1. What a line and a block stand for.

Set ħ = 1 and use the Condon–Shortley phases. A line labelled j stands for the index m = −j, …, j of a basis |j m⟩ with

Jz|j m⟩ = m|j m⟩,   J²|j m⟩ = j(j+1)|j m⟩,
J₊|j m⟩ = λ(j,m)|j m+1⟩,   J₋|j m+1⟩ = λ(j,m)|j m⟩,
λ(j,m) = √[(j−m)(j+m+1)].   (1)

A block is an array T(outgoing; incoming) with one index for each external line. It is the matrix of a linear map from the tensor product of the incoming spaces to that of the outgoing spaces. To join an outgoing line to an incoming line of the same j is to set their indices equal and sum over all 2j+1 values. The labels j stay fixed. A graph without external lines is called closed, and its value is a number.

2. What "rotationally invariant" means.

Let J(out) and J(in) be the total angular momenta of the outgoing and incoming lines. A side without lines is a one-dimensional space on which J = 0. The block is invariant if

J(out) T = T J(in)   (2)

holds for each Cartesian component, and hence for J₊ and J₋. Repeated use of (2) gives the same relation for every power of a component, and so for every rotation. Since J is Hermitian, the adjoint of (2) shows that the complex conjugate array, with all its lines reversed, is invariant too.

3. Why joined blocks stay invariant.

Move everything in (2) to the left. Each outgoing line contributes a term with J acting on its index from the left, each incoming line contributes minus a term with J acting from the right, and the terms add to zero. For two invariant blocks set side by side, the terms of each add to zero separately, so their product is invariant.

Now join an outgoing line of an invariant block to one of its incoming lines. With the other indices suppressed, the terms of these two lines become

Σ J(m,μ) T(μ;m) − Σ T(m;μ) J(μ,m),

both summed over m and μ. They cancel when m and μ are interchanged in the second sum. What remains is (2) for the lines still open. The cancellation uses complete sums over m, with no additional m-dependent weight.

4. Why a graph of 3j symbols qualifies.

For each j define the metric

g(m,m′) = (−1)^(j−m) δ(m,−m′),   gᵀg = 1,   gᵀ = (−1)^(2j) g.   (3)

Regard it as a block with two outgoing lines, that is, as the vector Σ (−1)^(j−m)|j m⟩|j −m⟩. The total Jz annihilates this vector. Under the total J₊, the coefficient of |j m+1⟩|j −m⟩ is (−1)^(j−m)[λ(j,m) − λ(j,−m−1)], which vanishes by (1). Under J₋ the same difference multiplies |j m⟩|j −m−1⟩. Thus Jg + gJᵀ = 0. Multiplying on both sides by g⁻¹ = ±g gives gJ + Jᵀg = 0, so g is also invariant with two incoming lines. Joining a line to g therefore reverses its direction and preserves invariance.

The Clebsch–Gordan coefficients map the states |j₃ m₃⟩ to states of total angular momentum j₃ in the product of j₁ and j₂, so they obey (2) by construction. The 3j symbol is

(j₁ j₂ j₃; m₁ m₂ m₃) = (−1)^(j₁−j₂−m₃) ⟨j₁ m₁ j₂ m₂|j₃ −m₃⟩/√(2j₃+1).   (4)

Up to a factor independent of the m's, this is the Clebsch–Gordan block with its third line reversed by g. It is an invariant vertex with three outgoing lines. By comment 3, every block assembled from such vertices and metrics is invariant. If the labels satisfy the triangle rule, each of the 2j₃+1 coupled states has norm 1, and the sum over all three indices is

Σ (j₁ j₂ j₃; m₁ m₂ m₃)² = 1.   (5)

5. One external line.

Let the invariant block T(jm) have a single outgoing line. The right side of (2) is zero, so every component of J annihilates T. Applying each component twice and adding gives j(j+1) T(jm) = 0. Since j ≥ 0,

T(jm) = δ(j,0) δ(m,0) T(00).   (6)

Taking the adjoint gives the same result for a single incoming line.

Suppose that a closed graph G of invariant blocks falls into two pieces A and B when one line is cut. Then

G = Σ A(jm) B(jm) = δ(j,0) A(00) B(00),   (7)

with the sum taken over m. This is the separation theorem on one line.

6. Two external lines: where the two deltas come from.

Let the invariant block T(jm; j′m′) have one outgoing and one incoming line. Using (2) twice for each component and adding gives J²T = TJ². In elements,

[j(j+1) − j′(j′+1)] T = (j−j′)(j+j′+1) T = 0.

The factor j+j′+1 is positive, so T vanishes unless j = j′. The z component of (2) reads (m−m′) T = 0, so T vanishes unless m = m′. The surviving elements are τ(m) = T(jm; jm).

7. Why the diagonal elements are equal, and where 2j+1 comes from.

Take the element of J₊T = TJ₊ with outgoing index m+1 and incoming index m:

λ(j,m) τ(m) = τ(m+1) λ(j,m).

For −j ≤ m < j the coefficient λ(j,m) is positive, so τ(m+1) = τ(m), and all 2j+1 elements have one value τ. This step needs more than symmetry about the z axis: T = Jz commutes with Jz, but its diagonal elements depend on m.

To find τ, close the block on itself by joining its two lines. The resulting closed graph is

cl(T) = Σ T(jm; jm) = (2j+1) τ.

Therefore

T(jm; j′m′) = δ(j,j′) δ(m,m′) cl(T)/(2j+1).   (8)

An invariant block with two external lines is a plain line times a number. The divisor 2j+1 is the value of that plain line closed on itself.

8. Cutting a graph on two lines.

Let an invariant block B be attached to the rest A of a graph by one outgoing and one incoming line, and let B have no other external lines. Inserting (8) for B and summing over m and m′ gives

Σ A(j′m′; jm) B(jm; j′m′) = δ(j,j′) [cl(B)/(2j+1)] Σ A(jm; jm).   (9)

So B is taken out and closed, and the two loose ends of A are joined. No property of A was used, and A may have further external lines. If the whole graph is closed, the last sum is cl(A), and

G = δ(j,j′) cl(A) cl(B)/(2j+1).   (10)

This is the separation theorem on two lines. The divisor occurs once: if (8) is applied to both pieces, they supply two factors 1/(2j+1), and the sum over m cancels one. If the problem also calls for a sum over j and j′, the delta reduces it to a single sum, with 1/(2j+1) inside.

9. When both lines point the same way.

Let the invariant block U(jm, j′m′) have two outgoing lines. Reversing the second gives the matrix T = Ugᵀ, to which (8) applies. Since gᵀg = 1, we have U = Tg, and so

U(jm, j′m′) = δ(j,j′) g(m,m′) cl(U)/(2j+1),
cl(U) = Σ g(m,m′) U(jm, jm′).   (11)

The projections are now opposite, and there is a phase (−1)^(j−m). The same argument gives (11) for a block W with two incoming lines. Because Σ g(m,m′)² = 2j+1, joining U to W gives δ(j,j′) cl(U) cl(W)/(2j+1), which is (10) again.

Here both pieces are closed with the same order of indices in g. This order is what an arrow on the closing line records. By (3), reversing one of the two arrows multiplies the product by (−1)^(2j), which is −1 for half-integer j.

A vertex with one line of zero angular momentum is a block of this kind. Equation (11) makes it proportional to g, (5) fixes its magnitude, and the Condon–Shortley convention makes it positive at m₁ = j₁, m₂ = −j₁:

(j₁ j₂ 0; m₁ m₂ 0) = δ(j₁,j₂) g(m₁,m₂)/√(2j₁+1).   (12)

This factor is left at a vertex when the zero line of (7) is erased.

10. The blocks of an atom with one valence electron.

Take one electron outside a core of closed subshells. Let the orbitals be eigenfunctions of the spherically symmetric Hartree–Fock operator of the core. Each is a real radial function times a spin-angular function, in which l and spin 1/2 are coupled in that order to j, m. The orbital energies do not depend on m.

Define C(k,q) = √[4π/(2k+1)] Y(k,q), where Y is a spherical harmonic. Its commutator with J is Σ C(k,q′) J(q′,q), summed over q′. Taken between orbitals r and t, this relation is (2) for the block ⟨r|C(k,q)|t⟩, with r outgoing and with k and t incoming. The Wigner–Eckart theorem and the known reduced element for these spin-angular functions give

⟨r|C(k,q)|t⟩ = (−1)^(jᵣ−mᵣ) (jᵣ k jₜ; −mᵣ q mₜ) ⟨r‖Cₖ‖t⟩,
⟨r‖Cₖ‖t⟩ = (−1)^(jᵣ+1/2) √[(2jᵣ+1)(2jₜ+1)] (jᵣ jₜ k; −1/2 1/2 0)   (13)

for even lᵣ+k+lₜ, and zero otherwise. By (5), the sum of |⟨r|C(k,q)|t⟩|² over mᵣ, q and mₜ is Sₖ(r,t) = ⟨r‖Cₖ‖t⟩².

The multipole expansion gives the Coulomb element for electron 1 going from v to r and electron 2 from a to t:

V(rt;va) = Σ Rₖ(rt;va) ⟨r|C(k,q)|v⟩ ⟨a|C(k,q)|t⟩*,   (14)

summed over k and q. The radial integral Rₖ is that of e²ρ₁ᵏ/(4πε₀ρ₂ᵏ⁺¹), with ρ₁ the smaller and ρ₂ the larger of the two radii, and contains no m. By comments 2 and 3, V is invariant.

For t = a, the sum over a closed subshell contains Σ ⟨a|C(k,q)|a⟩, taken over mₐ. This block has one external line, so by (6) and C(0,0) = 1 it equals δ(k,0) δ(q,0) (2jₐ+1). The direct potential of a closed subshell is therefore central.

11. Why the valence self-energy is diagonal.

Let a and h run over core orbitals and r and t over orbitals outside the core. Let the external orbitals be w = (n l j m) and v = (n′ l′ j′ m′). At an energy ε for which no denominator vanishes, second-order many-body perturbation theory gives the self-energy

M(w;v) = Σ V(rt;wa)* [V(rt;va) − V(rt;av)]/(ε + εₐ − εᵣ − εₜ)
  + Σ V(ah;wr)* [V(ah;vr) − V(ah;rv)]/(ε + εᵣ − εₐ − εₕ),   (15)

with sums over the three internal orbitals of each term. The denominators contain no m. Every internal m sum is complete, because each subshell lies wholly inside or wholly outside the core. Each direct and each exchange term is thus an invariant block with two external lines, and (8) gives

M(w;v) = δ(j,j′) δ(m,m′) cl(M)/(2j+1).   (16)

The theorem places no condition on n and l. For l, parity supplies one. By (13) and (14), the four l values of a nonzero V have an even sum. The two factors V in each term of (15) share three orbitals, so l+l′ is even. With j = j′, both l and l′ lie in j ± 1/2, which forces l = l′.

The two substates of 6s therefore receive the same shift, and M can connect 6s to s orbitals of other n. Parity would allow a coupling to d orbitals, but (16) excludes it.

12. The direct term, separated.

Take the first direct term of (15), the one with V(rt;wa)* V(rt;va), for fixed internal subshells. Insert (14), with multipole k, q in the first factor and k′, q′ in the second. The orbitals a and t form a loop,

P(k′q′; kq) = Σ ⟨a|C(k′,q′)|t⟩* ⟨a|C(k,q)|t⟩,

summed over mₐ and mₜ. It hangs on the two interaction lines, and its closed value is Sₖ(a,t). By (9), it comes out as the factor δ(k,k′) Sₖ(a,t)/(2k+1), and the interaction lines are joined.

What remains is Σ ⟨r|C(k,q)|w⟩* ⟨r|C(k,q)|v⟩, summed over mᵣ and q. This is again a block with two lines, and for j = j′ and l = l′ its closed value is Sₖ(r,v). Applying (8), and writing Δ = εᵣ + εₜ − εₐ − ε, we find that the channel (a, r, t, k) contributes

M(channel) = −δ(j,j′) δ(l,l′) δ(m,m′) Rₖ(rt;wa) Rₖ(rt;va) Sₖ(r,v) Sₖ(a,t)/[(2j+1)(2k+1)Δ].   (17)

13. Numbers for a model of Cs 6s.

Take a model atom with the orbital labels of caesium and v = 6s₁/₂. Consider the single direct channel a = 5p₃/₂, r = 6p₁/₂, t = 5d₅/₂, k = 1. Assume Δ = 20 eV, a radial integral R = 2 eV for the external orbital 6s₁/₂, and R′ = 1 eV for the external orbital 5d₃/₂. The results are those of this model channel.

Equation (13) gives S₁(6p₁/₂, 6s₁/₂) = 2/3 and S₁(5p₃/₂, 5d₅/₂) = 12/5. By (10), the closed angular graph is (2/3)(12/5)/3 = 8/15. Dividing by 2j+1 = 2, as in (17), gives for either m

M(6s m; 6s m) = −(4/15) R²/Δ = -53.33 meV,

while the element between 5d₃/₂ and 6s₁/₂ is zero.

The same elements follow without the separation theorems by inserting (13) and (14) in the direct term and summing over mᵣ, mₜ, q and q′ for each core substate mₐ. In the table, M₊ and M₋ are the diagonal 6s elements for m = +1/2 and m = −1/2, and M(d,s) is the element between 5d₃/₂ and 6s₁/₂ with m = m′ = +1/2. All entries are in meV.

mₐ       M₊        M₋        M(d,s)
+3/2    -21.33    -5.33    -3.771
+1/2    -16.00    -10.67    0
−1/2    -10.67    -16.00    1.886
−3/2    -5.33    -21.33    1.886
sum     -53.33    -53.33    0

If the row mₐ = +3/2 is left out, the sum is incomplete and the premise of comment 3 is lost. The diagonal elements then become -32.00 meV and -48.00 meV, and an element of 3.771 meV connects j = 1/2 to j = 3/2. With all four rows of the closed subshell, that element cancels and both 6s substates have the value -53.33 meV given by (17).

The two diagonal 6s elements cross, and M(d,s) passes through zero, only where all four core substates count equally. The plot shows the three sums of the table with the row mₐ = +3/2 multiplied by a formal weight η, at fixed Δ = 20 eV, R = 2 eV and R′ = 1 eV. At η = 0 the row is left out and at η = 1 the subshell is closed; on either side of η = 1 the m-dependent weight splits the 6s substates and connects j = 1/2 to j = 3/2.

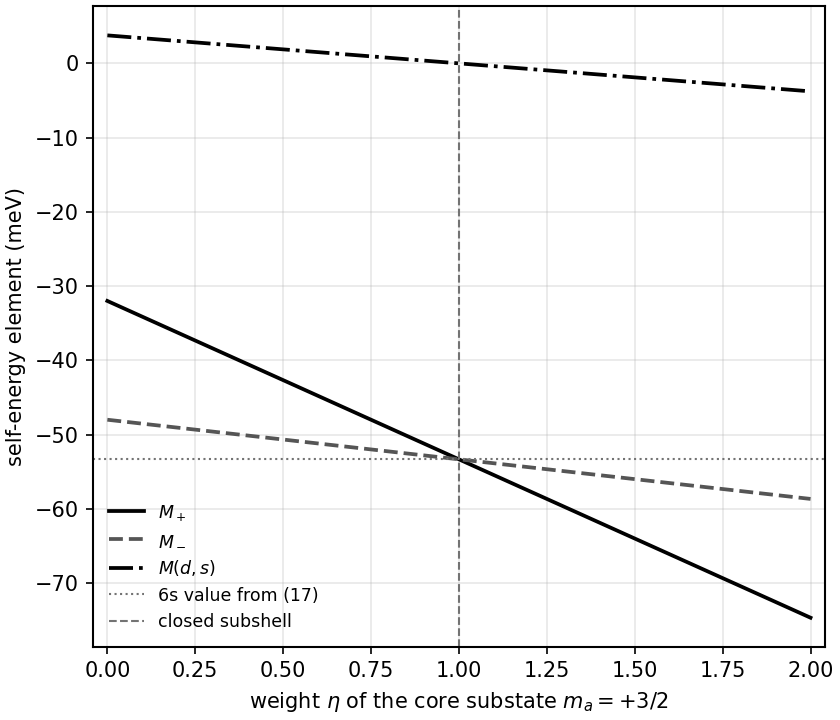

